# Gaussian drive-in from a thin surface dose

**Student:** A phosphorus dose sits at the surface of germanium under an oxide cap, and the crystal is heated. What must be assumed before a profile can be derived?

**Lecturer:** Let the crystal fill $x\ge 0$, with the capped surface at $x=0$. Let $C(x,t)$ be the number of phosphorus atoms per volume and $Q$ their number per surface area. The premises are these.

1. The profile depends on depth $x$ and time $t$ alone, and the surface does not move.
2. The flux towards larger $x$ is $J=-D\,\partial C/\partial x$, with a diffusivity $D>0$ independent of $x$, $t$ and $C$.
3. No phosphorus is created, lost or bound inside the crystal.
4. The cap passes no phosphorus and takes none up, so $J(0,t)=0$ for $t>0$.
5. The whole dose starts at the surface. For every bounded continuous function $f$,
$$\lim_{t\to0^+}\int_0^\infty C(x,t)f(x)\,dx=Q\,f(0).$$
6. For $t>0$ the profile is smooth up to the surface. On each closed interval of positive times, $C$ and its first two $x$-derivatives are bounded in magnitude by a constant times $e^{-x/\ell}$, with some fixed length $\ell$.

Premise 3 gives $\partial C/\partial t=-\partial J/\partial x$. Inserting premise 2, with $D$ constant, gives
$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad \left.\frac{\partial C}{\partial x}\right|_{x=0}=0. \tag{1}$$

**Student:** Why state the initial condition through $f$ instead of writing a delta function at $x=0$?

**Lecturer:** A delta function at the end of an integration range needs a convention for how much of it counts. Premise 5 fixes that: with $f=1$ the crystal holds the full dose $Q$, not half of it.

## Turning the equation into one for each wavenumber

**Student:** Could you get the profile without guessing a Gaussian?

**Lecturer:** Yes. Define the cosine transform, for $k\ge0$,
$$A(k,t)=\int_0^\infty C(x,t)\cos(kx)\,dx. \tag{2}$$
The bound in premise 6, together with (1), also bounds $\partial C/\partial t$ by an integrable function of $x$. We may therefore differentiate under the integral:
$$\frac{\partial A}{\partial t}=D\int_0^\infty\frac{\partial^2C}{\partial x^2}\cos(kx)\,dx.$$
Two integrations by parts give
$$\frac{\partial A}{\partial t}=D\left[\frac{\partial C}{\partial x}\cos(kx)+kC\sin(kx)\right]_0^\infty-Dk^2A.$$

**Student:** What removes the bracket?

**Lecturer:** At infinity both terms vanish by premise 6. At the surface the first vanishes because the slope is zero, and the second because $\sin0=0$. The surface concentration itself need not be known. Hence
$$\frac{\partial A}{\partial t}=-Dk^2A.$$
Its solution is $A(k,t)=A_0(k)e^{-Dk^2t}$. Premise 5 with $f(x)=\cos(kx)$ gives $A_0(k)=Q\cos0=Q$, so
$$A(k,t)=Q\,e^{-Dk^2t}. \tag{3}$$

**Student:** Can two different profiles share this transform?

**Lecturer:** Not under these premises. For fixed $t>0$, $C$ is continuous and integrable in $x$, and (3) is integrable in $k$. The Fourier cosine inversion theorem then gives the value at every $x\ge0$:
$$C(x,t)=\frac{2}{\pi}\int_0^\infty Q\,e^{-Dk^2t}\cos(kx)\,dk. \tag{4}$$

## Doing the integral

**Student:** The Gaussian still has to come out of that integral. Where does it appear?

**Lecturer:** Put $a=Dt$ and define
$$G(x)=\int_0^\infty e^{-ak^2}\cos(kx)\,dk.$$
The Gaussian factor makes $k\,e^{-ak^2}$ integrable, so differentiation under the integral is allowed:
$$G'(x)=-\int_0^\infty k\,e^{-ak^2}\sin(kx)\,dk.$$
Since $-k\,e^{-ak^2}$ is the $k$-derivative of $e^{-ak^2}/(2a)$, integration by parts gives
$$G'(x)=\left[\frac{e^{-ak^2}}{2a}\sin(kx)\right]_0^\infty-\frac{x}{2a}\int_0^\infty e^{-ak^2}\cos(kx)\,dk=-\frac{x}{2a}G(x).$$
The boundary term is zero at both ends. Therefore $G(x)=G(0)e^{-x^2/(4a)}$, and the Gaussian integral gives $G(0)=\tfrac12\sqrt{\pi/a}$. Thus
$$G(x)=\frac12\sqrt{\frac{\pi}{Dt}}\;e^{-x^2/(4Dt)}. \tag{5}$$
Multiplying by $2Q/\pi$ yields
$$\boxed{C(x,t)=\frac{Q}{\sqrt{\pi Dt}}\exp\!\left(-\frac{x^2}{4Dt}\right)},\qquad x\ge0,\ t>0. \tag{6}$$

**Student:** You assumed that a solution exists and then found its form. Does (6) satisfy what you started from?

**Lecturer:** Differentiate it:
$$\frac{\partial C}{\partial x}=-\frac{x}{2Dt}C,\qquad
\frac{\partial^2C}{\partial x^2}=\left(\frac{x^2}{4D^2t^2}-\frac1{2Dt}\right)C,$$
$$\frac{\partial C}{\partial t}=\left(\frac{x^2}{4Dt^2}-\frac1{2t}\right)C.$$
The last expression is $D$ times the second derivative, and the slope vanishes at $x=0$. This confirms (1). For the initial condition, substitute $x=2\sqrt{Dt}\,s$:
$$\int_0^\infty C(x,t)f(x)\,dx=\frac{2Q}{\sqrt\pi}\int_0^\infty e^{-s^2}f(2\sqrt{Dt}\,s)\,ds.$$
As $t\to0^+$, the integrand tends to $e^{-s^2}f(0)$ and stays below a constant times $e^{-s^2}$. Dominated convergence gives the limit $Qf(0)$. Choosing $f=1$ shows that the dose equals $Q$ at every $t>0$. The Gaussian and its derivatives also meet the bound in premise 6, because $e^{-x^2/(4Dt)}$ times any polynomial in $x$ decays faster than $e^{-x/\ell}$, uniformly on a closed interval of positive times.

## Two objections at the surface

**Student:** For a point source on the whole line, the prefactor is $Q/(2\sqrt{\pi Dt})$. Why is it twice as large here?

**Lecturer:** On the whole line the profile is even about the source, so half of the atoms lie at $x<0$. Here all of them lie at $x\ge0$. Keeping the same Gaussian shape and placing the full dose on one side doubles the prefactor.

**Student:** If no atoms cross the surface, how can the concentration there fall?

**Lecturer:** The rate of change follows from the slope of the flux, not from the flux itself. The second derivative at $x=0$ gives
$$\left.\frac{\partial C}{\partial t}\right|_{x=0}=D\left.\frac{\partial^2C}{\partial x^2}\right|_{x=0}=-\frac{C(0,t)}{2t}. \tag{7}$$
Atoms next to the surface move inward, and none arrive through the cap to replace them. Writing $C_s(t)=C(0,t)$, we have
$$C_s(t)=\frac{Q}{\sqrt{\pi Dt}}, \tag{8}$$
so $C_s\propto t^{-1/2}$ at fixed $Q$ and $D$.

**Student:** Can I see that exponent in the spreading itself?

**Lecturer:** Compute the mean depth:
$$\bar x=\frac1Q\int_0^\infty xC\,dx=\frac{2Dt}{\sqrt{\pi Dt}}=2\sqrt{\frac{Dt}{\pi}}. \tag{9}$$
The product $C_s\bar x=2Q/\pi$ does not depend on time. Since the mean depth grows as $t^{1/2}$, the surface concentration falls as $t^{-1/2}$.

## What a thin layer means

**Student:** A dose of zero thickness has no finite initial concentration. What if it starts in a uniform layer of thickness $w$?

**Lecturer:** Replace premise 5 by an initial concentration $Q/w$ for $0\le x\le w$ and zero below. The equation for $A$ is unchanged, but its initial value becomes
$$A_0(k)=\frac Qw\int_0^w\cos(kz)\,dz.$$
Insert this in the inversion formula at $x=0$. The factor $e^{-Dk^2t}$ makes the double integral absolutely convergent, so the order of integration may be exchanged. With (5), the surface concentration is
$$C_w(0,t)=\frac Qw\int_0^w\frac{e^{-z^2/(4Dt)}}{\sqrt{\pi Dt}}\,dz=\frac Qw\,\mathrm{erf}\!\left(\frac{w}{2\sqrt{Dt}}\right), \tag{10}$$
where $\mathrm{erf}(u)=(2/\sqrt\pi)\int_0^ue^{-s^2}ds$. Let $u=w/(2\sqrt{Dt})$. Dividing (10) by (8) gives
$$\frac{C_w(0,t)}{C_s(t)}=\frac1u\int_0^ue^{-s^2}\,ds.$$
Because $1-s^2\le e^{-s^2}\le1$, averaging over $0\le s\le u$ gives
$$1-\frac{u^2}{3}\le\frac{C_w(0,t)}{C_s(t)}\le1. \tag{11}$$
For the surface concentration, "thin" thus means that $u^2/3$ is below the relative error you accept.

## A drive-in at fixed dose

**Student:** Put numbers in. What happens when the heating time is quadrupled?

**Lecturer:** Take a model of phosphorus in germanium at 600 °C, with an assumed constant diffusivity $D$ = 3 × 10⁻¹⁶ cm²/s. The dose is $Q$ = 10¹² cm⁻², and the times are 3600 s and 14400 s. Let the crystal also contain immobile acceptors at a uniform concentration $C_B$ = 10¹⁶ cm⁻³. Define the junction depth $x_j$ by $C(x_j,t)=C_B$. For $C_s>C_B$, equation (6) gives
$$C_s e^{-x_j^2/(4Dt)}=C_B\quad\Longrightarrow\quad x_j=2\sqrt{Dt\,\ln(C_s/C_B)}. \tag{12}$$

For the dose placed at the surface, equations (8), (9) and (12) give:

| Quantity | After 3600 s | After 14400 s |
|---|---:|---:|
| $\sqrt{Dt}$ (nm) | 10.4 | 20.8 |
| $C_s$ (cm⁻³) | 5.43 × 10¹⁷ | 2.71 × 10¹⁷ |
| $\bar x$ (nm) | 11.7 | 23.5 |
| $x_j$ (nm) | 41.5 | 75.5 |

**Student:** The mean depth doubles. Why does the junction depth grow by a smaller factor?

**Lecturer:** Quadrupling $t$ doubles $\sqrt{Dt}$ and halves $C_s$. The logarithm in (12) becomes smaller, so $x_j$ grows by less than a factor of two. Here the factor is 1.82.

The plot below shows the profile (6) after 3600 s and 14400 s, with $Q$ = 10¹² cm⁻² and $D$ = 3 × 10⁻¹⁶ cm²/s held fixed. The later profile starts lower at the surface but lies higher at large depth. Each profile meets the horizontal line $C_B$ at its junction depth, 41.5 nm at the shorter time and 75.5 nm at the longer.

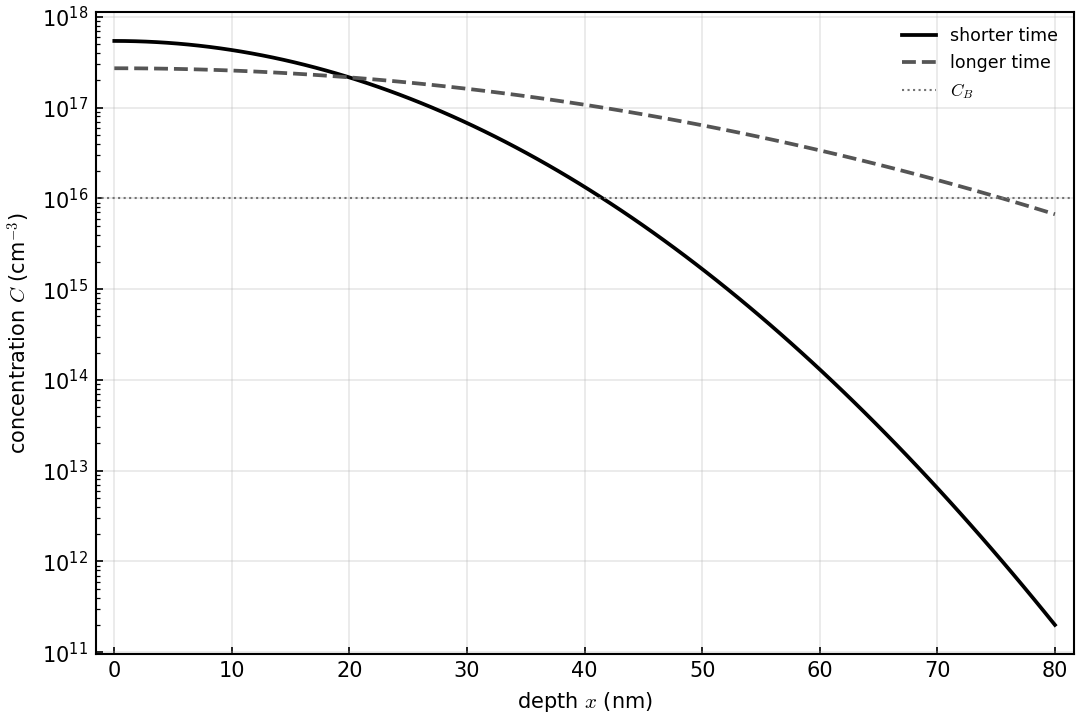

**Student:** And if the same dose starts in a uniform layer 2 nm thick?

**Lecturer:** At the shorter time, $u$ = 0.0962, and (11) bounds the relative reduction of the surface concentration by $u^2/3$ = 0.0031. At the longer time $u$ is halved, so this bound is four times smaller. With the dose at the surface, the model's surface concentration falls from 5.43 × 10¹⁷ cm⁻³ to 2.71 × 10¹⁷ cm⁻³, the factor of two required by $t^{-1/2}$.